# Continuum potential and barrier angle: B ions between Si (110) planes

## Problem

A boron ion moves at a grazing angle to the (110) planes of a model silicon crystal. The planes are static, each is replaced by a uniform sheet of atoms, and the ion loses no energy to electrons. The motion is non-relativistic.

**Data**

- Atomic numbers: $Z_1=$ 5 for the ion and $Z_2=$ 14 for the crystal atoms.
- Kinetic energy: $E=$ 50 keV, taken at the place where the angle to the planes is specified.
- Crystal: diamond structure with an assumed cubic lattice parameter $a_L=$ 0.54 nm.
- Ion–atom interaction: the standard potential

$$V(r)=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0}\left[\frac1r-\frac1{\sqrt{r^2+C^2a^2}}\right],$$

with an assumed $C^2=$ 3 and the screening length, adopted as part of the model,

$$a=\frac12\left(\frac{3\pi}{4}\right)^{2/3}\frac{a_0}{\sqrt{Z_1^{2/3}+Z_2^{2/3}}}.$$

Here $a_0$ is the Bohr radius, $e$ the elementary charge and $\varepsilon_0$ the vacuum permittivity. The angle $\psi$ is measured from the plane, not from its normal.

**Find**

1. the continuum potential of one isolated plane and its height;
2. the barrier angle of that plane for an ion arriving from far away;
3. the closest approach to the isolated plane for an arrival angle of 2°;
4. the barrier angle for an ion at the middle of a channel in an infinite stack of planes;
5. the energy at which the mid-channel barrier angle equals 2°.

## Results

Let $N$ be the number density of atoms, $d_p$ the spacing of the planes and $w=Ca$. An isolated plane has the areal density $Nd_p$ and the potential

$$U(y)=A\left[\sqrt{y^2+w^2}-|y|\right],\qquad A=\frac{2\pi Z_1Z_2e^2Nd_p}{4\pi\varepsilon_0},$$

where $y$ is the distance from the plane and $U\to0$ far away. Its barrier angle satisfies

$$\sin\psi_b=\sqrt{\frac{U(0)}{E}}=\sqrt{\frac{Aw}{E}} .$$

For an ion at mid-channel, $U(0)$ is replaced by the potential difference $\Delta U$ between a plane and the middle of the channel.

| Quantity | Value in the model |
|---|---|
| Height of the isolated plane, $U(0)$ | 169 eV |
| Barrier angle of the isolated plane, $\psi_b$ | 3.33° |
| Closest approach at the stated arrival angle | 0.0331 nm |
| Barrier seen from mid-channel, $\Delta U$ | 136 eV |
| Barrier angle at mid-channel, $\psi_c$ | 2.99° |
| Energy for the stated angle at mid-channel | 112 keV |

These values rest on the assumed lattice parameter and interaction, so they belong to the model crystal.

## Solution

### Step 1. Spacing and areal density of the planes

Write an atomic position as $a_L(x_1,x_2,x_3)$. Its height along the [110] direction is $a_L(x_1+x_2)/\sqrt2$. On the first face-centred cubic sublattice, $x_1+x_2$ takes the values $m/2$ with integer $m$. The second sublattice is displaced by $(1/4,1/4,1/4)$, which adds $1/2$ to this sum. Both sublattices therefore occupy the same equally spaced planes, and

$$d_p=\frac{a_L}{2\sqrt2}.$$

A lattice translation by $(0,1/2,1/2)$ carries each plane into the next one, so all planes have the same areal density. The cubic cell contains 8 atoms, hence

$$N=\frac8{a_L^3},\qquad Nd_p=\frac{2\sqrt2}{a_L^2}.$$

A count within one plane gives the same density. The rectangular surface mesh has sides $a_L$ and $a_L/\sqrt2$ and contains one atom from each sublattice, or two atoms per area $a_L^2/\sqrt2$.

With the data,

- $d_p=$ 0.191 nm;
- $Nd_p=$ 9.70 nm⁻².

### Step 2. Potential of one plane

A ring of radius $\rho$ and width $d\rho$ in the plane contains $Nd_p\,2\pi\rho\,d\rho$ atoms. Each lies at the distance $\sqrt{\rho^2+y^2}$ from an ion at height $y$. For a disc of radius $X$, the sum over rings is

$$U_X(y)=A\int_0^X\left[\frac{\rho}{\sqrt{\rho^2+y^2}}-\frac{\rho}{\sqrt{\rho^2+y^2+w^2}}\right]d\rho .$$

Integration gives

$$U_X(y)=A\left[\sqrt{y^2+w^2}-|y|-\left(\sqrt{X^2+y^2+w^2}-\sqrt{X^2+y^2}\right)\right].$$

The bracketed difference of the two roots containing $X$ equals

$$\frac{w^2}{\sqrt{X^2+y^2+w^2}+\sqrt{X^2+y^2}},$$

which tends to zero as $X\to\infty$. This proves the stated $U(y)$.

The prefactor can be checked at the plane. For $y\to0^+$ the repulsive force is

$$-\frac{dU}{dy}=A\left[1-\frac{y}{\sqrt{y^2+w^2}}\right]\to A=\frac{Z_1Z_2e^2Nd_p}{2\varepsilon_0}.$$

This is the force on a charge $Z_1e$ beside a sheet of charge density $Z_2eNd_p$, as Gauss's law requires for the unscreened nuclei.

The numerical chain is

- $e^2/(4\pi\varepsilon_0)=$ 1.44 eV nm;
- $a=$ 0.0159 nm and $w=Ca=$ 0.0275 nm;
- $A=2\pi\times$ 5 × 14 × 1.44 eV nm × 9.70 nm⁻² = 6140 eV/nm;
- $U(0)=Aw=$ 6140 eV/nm × 0.0275 nm = 169 eV.

Displayed factors are rounded, while the products use the unrounded values.

### Step 3. Barrier angle of the isolated plane

Since $U$ depends on $y$ alone, the momentum parallel to the plane is conserved. Conservation of the total energy then makes the transverse energy

$$E_\perp=\frac{p_y^2}{2M}+U(y)$$

a constant of the motion, where $M$ is the ion mass. Far from the plane, $p_y=p\sin\psi$ in magnitude, $E=p^2/(2M)$ and $U=0$. Therefore

$$E_\perp=E\sin^2\psi .$$

For $y>0$ the derivative of $U$ is negative, and $U$ is even in $y$. Its maximum is thus $U(0)$. An ion with $E_\perp<U(0)$ turns back, and an ion with $E_\perp>U(0)$ crosses. Equality gives the barrier angle:

$$\sin\psi_b=\sqrt{\frac{Aw}{E}} .$$

Numerically, $\sin\psi_b$ is the square root of 169 eV divided by 50000 eV, which gives $\psi_b=$ 0.0581 rad = 3.33°.

For small angles $\sin\psi_b\approx\psi_b$, and the result becomes

$$\psi_b\approx\sqrt{\frac{2\pi Z_1Z_2e^2Nd_pCa}{4\pi\varepsilon_0E}} .$$

For the present data this form agrees with the inverse sine to within one part in a thousand.

### Step 4. Closest approach

Let $\eta=E\sin^2\psi/U(0)$ with $0<\eta<1$. At the turning point $y_t>0$, the transverse kinetic energy vanishes and $U(y_t)=\eta U(0)$. Hence

$$\sqrt{y_t^2+w^2}=y_t+\eta w .$$

Squaring and cancelling $y_t^2$ gives

$$y_t=w\,\frac{1-\eta^2}{2\eta}.$$

For $\psi=$ 2° the ratio is $\eta=$ 0.361, so $y_t=$ 0.0331 nm. As $\eta\to1$ the turning point reaches the plane, in agreement with Step 3.

### Step 5. Barrier seen from mid-channel

Place planes at $y=nd_p$, with $n=-m,\ldots,m$, and let $m\to\infty$. Measure the potential in the channel $0<y<d_p$ from its value at $y=d_p/2$:

$$W(y)=\lim_{m\to\infty}\sum_{n=-m}^{m}\left[U(y-nd_p)-U(d_p/2-nd_p)\right].$$

The limit exists because $U'(y)$ falls as $1/y^2$ at large distance. Away from its plane, each contribution is convex:

$$\frac{d^2U}{dy^2}=\frac{Aw^2}{(y^2+w^2)^{3/2}}>0 .$$

Thus $W$ is convex between neighbouring planes. It is also symmetric about $d_p/2$, so its minimum lies at mid-channel and its greatest value is reached at the planes. The barrier is

$$\Delta U=W(0)=U(0)+2\sum_{k=1}^{\infty}(-1)^kU(kd_p/2).$$

To sum this series, use the Laplace transform of the Bessel function $J_1$,

$$\int_0^\infty e^{-ts}\,\frac{J_1(s)}s\,ds=\sqrt{t^2+1}-t,\qquad t\ge0,$$

with $t=kq$ and $q=d_p/(2w)$. For $s>0$ the geometric series is

$$\sum_{k=1}^{\infty}(-1)^ke^{-kqs}=-\frac1{e^{qs}+1}.$$

Its partial sums have magnitudes no greater than $e^{-qs}$, and $|J_1(s)/s|\le1/2$. Dominated convergence therefore permits summation under the integral:

$$\Delta U=U(0)\left[1-2\int_0^\infty\frac{J_1(s)}{s\,(e^{qs}+1)}\,ds\right].$$

Here $q=$ 3.48, the bracket equals 0.806, and

$\Delta U=$ 0.806 × 169 eV = 136 eV.

At mid-channel $W=0$, so an ion with angle $\psi$ and kinetic energy $E$ there has the transverse energy $E\sin^2\psi$. Equating this to $\Delta U$ gives

$$\sin\psi_c=\sqrt{\frac{\Delta U}{E}},$$

and $\psi_c=$ 2.99°. This angle is smaller than $\psi_b$ because $\Delta U<U(0)$.

The potential $U(y)$ of the isolated plane is compared with the potential $W(y)$ in a channel of the stack, the first measured from its value far away and the second from its value at mid-channel. At the plane $W$ is lower than $U$, which is why the barrier angle is smaller for an ion starting at mid-channel. The horizontal line is the transverse energy $E\sin^2\psi$ for $E=$ 50 keV and $\psi=$ 2°; it meets $U$ at the closest approach $y_t$ of Step 4 and meets $W$ nearer to the plane.

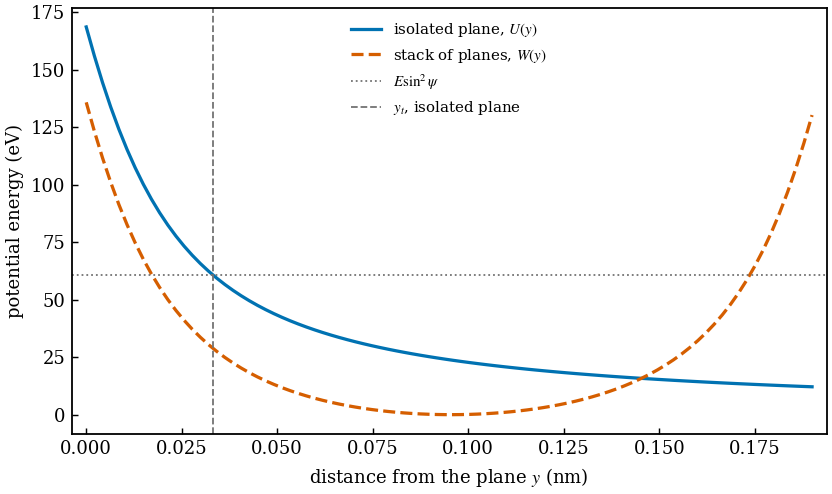

### Step 6. Energy for a given mid-channel angle

The barrier $\Delta U$ does not depend on $E$. Solving the last relation for the energy gives

$$E_c=\frac{\Delta U}{\sin^2\psi}.$$

For $\psi=$ 2°, $E_c=$ 112 keV. Below $E_c$, an ion with this angle at mid-channel stays between its two planes in the model; above $E_c$, it crosses a plane. The given energy of 50 keV lies below $E_c$, so the ion remains in its channel.